\textbf{Student.} A Bessel filter is said to be maximally flat in delay. I want an error formula that holds at every frequency, and I want to see where each step comes from.

\textbf{Lecturer.} Then we start with the premises. Signals vary as $e^{+\mathrm{j}\omega t}$, and $\omega$ is real and dimensionless, scaled so that the delay at dc is one. The filter of order $n\ge 1$ is
\begin{equation}
H_n(s)=\frac{B_n(0)}{B_n(s)},\qquad \tau_n(\omega)=-\frac{d}{d\omega}\arg H_n(\mathrm{j}\omega),
\label{def}
\end{equation}
where $\tau_n$ is the group delay. The reverse Bessel polynomials are defined by
\begin{equation}
B_0=1,\quad B_1=1+s,\quad B_n=(2n-1)B_{n-1}+s^2B_{n-2}\quad(n\ge 2).
\label{rec}
\end{equation}
By induction, $B_n$ has real coefficients, degree $n$ and leading coefficient 1. Setting $s=0$ gives $B_n(0)=(2n-1)!!=1\cdot3\cdots(2n-1)$, which is positive. The claim is
\begin{equation}
\boxed{\;\tau_n(\omega)=1-\frac{\omega^{2n}}{|B_n(\mathrm{j}\omega)|^2}\;}
\label{claim}
\end{equation}

\textbf{Student.} Group delay is the derivative of a phase, and the claim contains no phase. How do you get rid of the arctangent?

\textbf{Lecturer.} With a logarithmic derivative. Since $B_n(0)>0$, we have $\arg H_n=-\arg B_n$. Wherever $B_n(\mathrm{j}\omega)\neq0$, a local branch of the logarithm satisfies
\begin{equation}
\frac{d}{d\omega}\ln B_n(\mathrm{j}\omega)=\mathrm{j}\,\frac{B_n'(\mathrm{j}\omega)}{B_n(\mathrm{j}\omega)},
\end{equation}
where the prime on $B_n$ means $d/ds$. The imaginary part of the left side is the derivative of the phase of $B_n$, so
\begin{equation}
\tau_n(\omega)=\operatorname{Re}\frac{B_n'(\mathrm{j}\omega)}{B_n(\mathrm{j}\omega)}.
\label{log}
\end{equation}

\textbf{Student.} That holds for any all-pole filter. The Bessel property has to enter somewhere.

\textbf{Lecturer.} It enters through the derivative rule
\begin{equation}
B_n'=B_n-sB_{n-1}\qquad(n\ge1).
\label{der}
\end{equation}
For $n=1$ both sides equal 1. For $n=2$ we have $B_2=s^2+3s+3$, and both sides equal $2s+3$. Now suppose the rule holds for $n-1$ and $n$, with $n\ge2$. Differentiating the recurrence for $B_{n+1}$ gives
\begin{align}
B_{n+1}'&=(2n+1)B_n'+2sB_{n-1}+s^2B_{n-1}'\nonumber\\
&=(2n+1)(B_n-sB_{n-1})+2sB_{n-1}+s^2(B_{n-1}-sB_{n-2})\nonumber\\
&=B_{n+1}-s\left[(2n-1)B_{n-1}+s^2B_{n-2}\right]\nonumber\\
&=B_{n+1}-sB_n .
\end{align}
The third line collects $(2n+1)B_n+s^2B_{n-1}=B_{n+1}$, and the last uses \eqref{rec} for $B_n$. The induction is complete.

Putting \eqref{der} into \eqref{log} gives
\begin{equation}
\tau_n(\omega)=1-\frac{\operatorname{Re}\left[\mathrm{j}\omega\,B_{n-1}(\mathrm{j}\omega)\,B_n(-\mathrm{j}\omega)\right]}{|B_n(\mathrm{j}\omega)|^2},
\label{half}
\end{equation}
because real coefficients make $B_n(-\mathrm{j}\omega)$ the complex conjugate of $B_n(\mathrm{j}\omega)$.

\textbf{Student.} The numerator is a product of two polynomials with many terms. Why should one power survive?

\textbf{Lecturer.} Take the real part by adding the complex conjugate and halving. With $s=\mathrm{j}\omega$ the numerator is $\tfrac12 sD_n(s)$, where
\begin{equation}
D_n(s)=B_{n-1}(s)B_n(-s)-B_{n-1}(-s)B_n(s).
\end{equation}
For $n\ge2$, replace $B_n(\pm s)$ by the recurrence. The terms with $(2n-1)$ cancel, leaving
\begin{equation}
D_n(s)=s^2\left[B_{n-1}(s)B_{n-2}(-s)-B_{n-1}(-s)B_{n-2}(s)\right]=-s^2D_{n-1}(s).
\end{equation}
The start is $D_1=(1-s)-(1+s)=-2s$. Hence $D_n=-2s(-s^2)^{n-1}$ and
\begin{equation}
\tfrac12 sD_n(s)=(-s^2)^n=\omega^{2n}\qquad\text{at }s=\mathrm{j}\omega .
\label{wr}
\end{equation}
With \eqref{half} this is the claim \eqref{claim}.

\textbf{Student.} You divided by $B_n(\mathrm{j}\omega)$. What if it vanishes at some frequency? And what if a pole lies in the right half-plane? Then the formula describes a filter I cannot use.

\textbf{Lecturer.} Identity \eqref{wr} settles the first point, since it was obtained without division. If $B_n(\mathrm{j}\omega)=0$ for some $\omega\ne0$, then $B_n(-\mathrm{j}\omega)=0$ as well, and the left side of \eqref{wr} is zero while the right side is positive. At $\omega=0$ we have $B_n(0)>0$. So there is no zero on the imaginary axis.

For $\operatorname{Re}s>0$ define $Q_n=B_n/(sB_{n-1})$. The recurrence becomes
\begin{equation}
Q_1=1+\frac1s,\qquad Q_n=\frac{2n-1}{s}+\frac1{Q_{n-1}}\quad(n\ge2).
\end{equation}
The reciprocal of a number with positive real part also has positive real part. Thus $\operatorname{Re}Q_1>0$, and by induction $\operatorname{Re}Q_n>0$. At each step $B_n=sB_{n-1}Q_n$ is a product of nonzero factors. All zeros of $B_n$ therefore lie in the open left half-plane, and $H_n$ is stable.

\textbf{Student.} Good. Now show me the flatness, and tell me why it is maximal. A small error near dc does not rule out a better filter.

\textbf{Lecturer.} Write $\varepsilon_n=1-\tau_n$. Since $|B_n(\mathrm{j}\omega)|^2$ is an even polynomial with value $B_n(0)^2$ at the origin,
\begin{equation}
\varepsilon_n(\omega)=\frac{\omega^{2n}}{B_n(0)^2}+O(\omega^{2n+2})\qquad(\omega\to0).
\label{lead}
\end{equation}
The first $2n-1$ derivatives of $\tau_n$ vanish at dc.

For maximality, the competitors must be named. Let $H=P(0)/P(s)$, where $P$ is a real polynomial of degree $n$ with leading coefficient $p_n\ne0$, $P(0)\ne0$ and unit dc delay. Equation \eqref{log} applies to $P$ near $\omega=0$:
\begin{equation}
\tau_P(\omega)-1=\frac{N(\omega)-|P(\mathrm{j}\omega)|^2}{|P(\mathrm{j}\omega)|^2},\qquad
N(\omega)=\operatorname{Re}\left[P'(\mathrm{j}\omega)P(-\mathrm{j}\omega)\right].
\end{equation}
The polynomial $N$ is of degree at most $2n-1$, whereas $|P(\mathrm{j}\omega)|^2$ has leading term $p_n^2\omega^{2n}$. The numerator is therefore a nonzero polynomial of degree $2n$, and its lowest power cannot exceed $2n$. The denominator is nonzero at the origin, so it does not change that order. No competitor has a delay error that starts at a higher power than $\omega^{2n}$, and the Bessel filter reaches this limit.

\textbf{Student.} That is still a statement about the origin. My band has an upper edge. Could the error have a hump inside the band?

\textbf{Lecturer.} It cannot, and the proof needs the signs of the coefficients in
\begin{equation}
M_n(\omega)=|B_n(\mathrm{j}\omega)|^2=\sum_{k=0}^{n}m_{n,k}\,\omega^{2k}.
\end{equation}
Differentiate with respect to $\omega$ and use \eqref{der}:
\begin{equation}
\frac{dM_n}{d\omega}=2\operatorname{Re}\left[\mathrm{j}B_n'(\mathrm{j}\omega)B_n(-\mathrm{j}\omega)\right]=2\omega C_n,
\quad C_n=\operatorname{Re}\left[B_{n-1}(\mathrm{j}\omega)B_n(-\mathrm{j}\omega)\right].
\end{equation}
The part of $B_n'$ equal to $B_n$ dropped out because $\mathrm{j}M_n$ is imaginary. For $n\ge2$, insert the recurrence for $B_n(-\mathrm{j}\omega)$:
\begin{equation}
C_n=(2n-1)M_{n-1}-\omega^2C_{n-1}=(2n-1)M_{n-1}-\frac{\omega}{2}\frac{dM_{n-1}}{d\omega}.
\end{equation}
Multiply by $2\omega$ and compare the coefficients of $\omega^{2k+1}$:
\begin{equation}
m_{n,k+1}=\frac{2n-1-k}{k+1}\,m_{n-1,k},\qquad 0\le k\le n-1.
\end{equation}
The factor is positive. So is $m_{n,0}=B_n(0)^2$, and $M_1=1+\omega^2$ has positive coefficients. By induction every $m_{n,k}$ is positive. Now write, for $\omega>0$,
\begin{equation}
\varepsilon_n(\omega)=\left[\sum_{k=0}^{n}m_{n,k}\,\omega^{2k-2n}\right]^{-1}.
\end{equation}
Each term with $k<n$ falls as $\omega$ rises, so $\varepsilon_n$ rises strictly. Over a band from dc to an upper edge, the largest delay error sits at that edge.

\textbf{Student.} And how far can I trust the leading term there?

\textbf{Lecturer.} The squared gain is $|H_n(\mathrm{j}\omega)|^2=B_n(0)^2/M_n(\omega)$, so the claim can be rewritten as
\begin{equation}
\varepsilon_n(\omega)=|H_n(\mathrm{j}\omega)|^2\,\frac{\omega^{2n}}{B_n(0)^2}.
\label{gain}
\end{equation}
Positive coefficients give $|H_n|^2<1$ for $\omega>0$. The leading term is then an upper bound, and it exceeds the true error by the factor $1/|H_n|^2$.

\textbf{Student.} One more objection. I need the phase itself, and the group delay gives me its slope.

\textbf{Lecturer.} Then integrate. Take the phase $\varphi_n=\arg H_n$ to be continuous with $\varphi_n(0)=0$. The lag is
\begin{equation}
-\varphi_n(\omega)=\omega-\delta_n(\omega),\qquad
\delta_n(\omega)=\int_0^\omega\varepsilon_n(x)\,dx<\frac{\omega^{2n+1}}{(2n+1)B_n(0)^2}\quad(\omega>0).
\label{phase}
\end{equation}
The bound follows from integrating the leading term, which exceeds $\varepsilon_n$ at every positive frequency.

\textbf{Student.} Let us put in numbers. I have a fifth-order true-time-delay section for an array at 6 GHz.

\textbf{Lecturer.} We assume a dc delay $T_0=50$ ps and an ideal transfer function. At the physical angular frequency $\Omega$ the scaled variable is $\omega=\Omega T_0$. The chain rule gives the physical group delay $T_0\tau_5(\Omega T_0)$. At the array frequency $f$,
\begin{equation}
\omega_0=2\pi fT_0=1.885.
\end{equation}
Four steps of the recurrence produce
\begin{equation}
B_5(s)=s^5+15s^4+105s^3+420s^2+945s+945.
\end{equation}
On the imaginary axis $B_5(\mathrm{j}\omega)=E+\mathrm{j}O$, with
\begin{align}
E(\omega)&=945-420\omega^2+15\omega^4,\nonumber\\
O(\omega)&=945\omega-105\omega^3+\omega^5 .
\end{align}
The squared gain at $\omega_0$ is $B_5(0)^2/(E^2+O^2)=0.6653$, a loss of 1.77 dB relative to dc. The leading term of the delay error is 634 parts per million. Multiplied by the squared gain, as \eqref{gain} requires, it becomes
\begin{equation}
\varepsilon_5(\omega_0)=422\ \text{parts per million}.
\end{equation}

\textbf{Student.} I would like to check that without your identity. Differentiating $\arg(E+\mathrm{j}O)$ directly gives
\begin{equation}
\tau_5=\frac{E\,dO/d\omega-O\,dE/d\omega}{E^2+O^2}.
\end{equation}
At $\omega_0$ I find $\tau_5=0.999578$.

\textbf{Lecturer.} And $1-\varepsilon_5(\omega_0)=0.999578$, so the two routes agree. In physical units the group delay at 6 GHz is 49.979 ps, which is 21.1 fs short of the dc value. Since $\varepsilon_5$ rises with frequency, this is the largest delay error anywhere from dc to 6 GHz.

How quickly does the leading term lose touch with the true delay error as the frequency rises? The plot compares the two for the fifth-order section, with $T_0$ held at 50 ps. At the array frequency the leading term is too large by a factor of only 1.50, but above it the curves separate steadily, with the full error always the lower one.

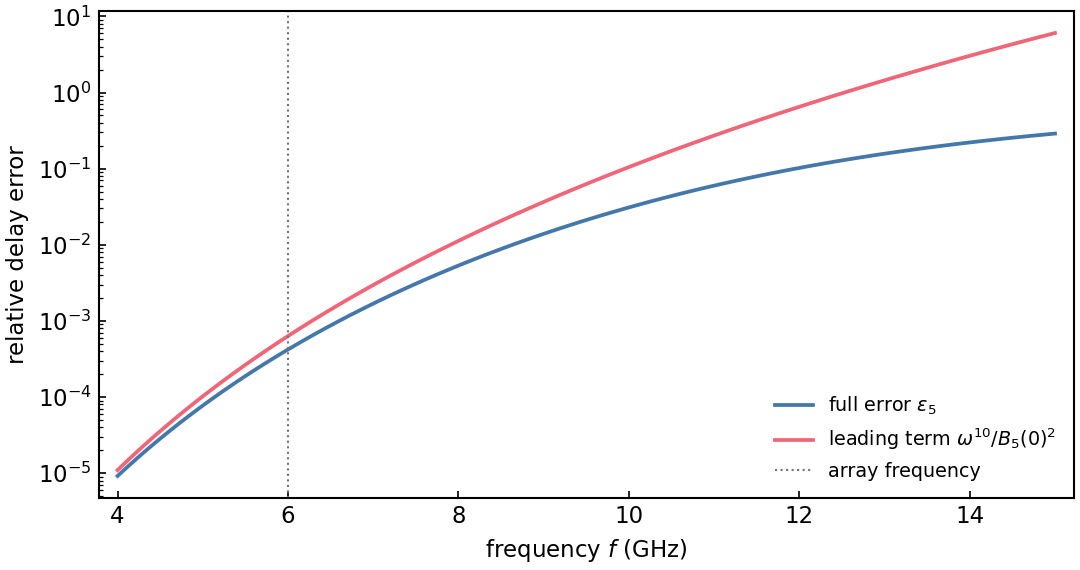

\textbf{Student.} And the phase?

\textbf{Lecturer.} The integral in \eqref{phase} gives $\delta_5(\omega_0)=77.2$ microradians, below the bound of 109 microradians. The model section thus lags by $\omega_0$ less that amount at 6 GHz, while its amplitude is down by 1.77 dB.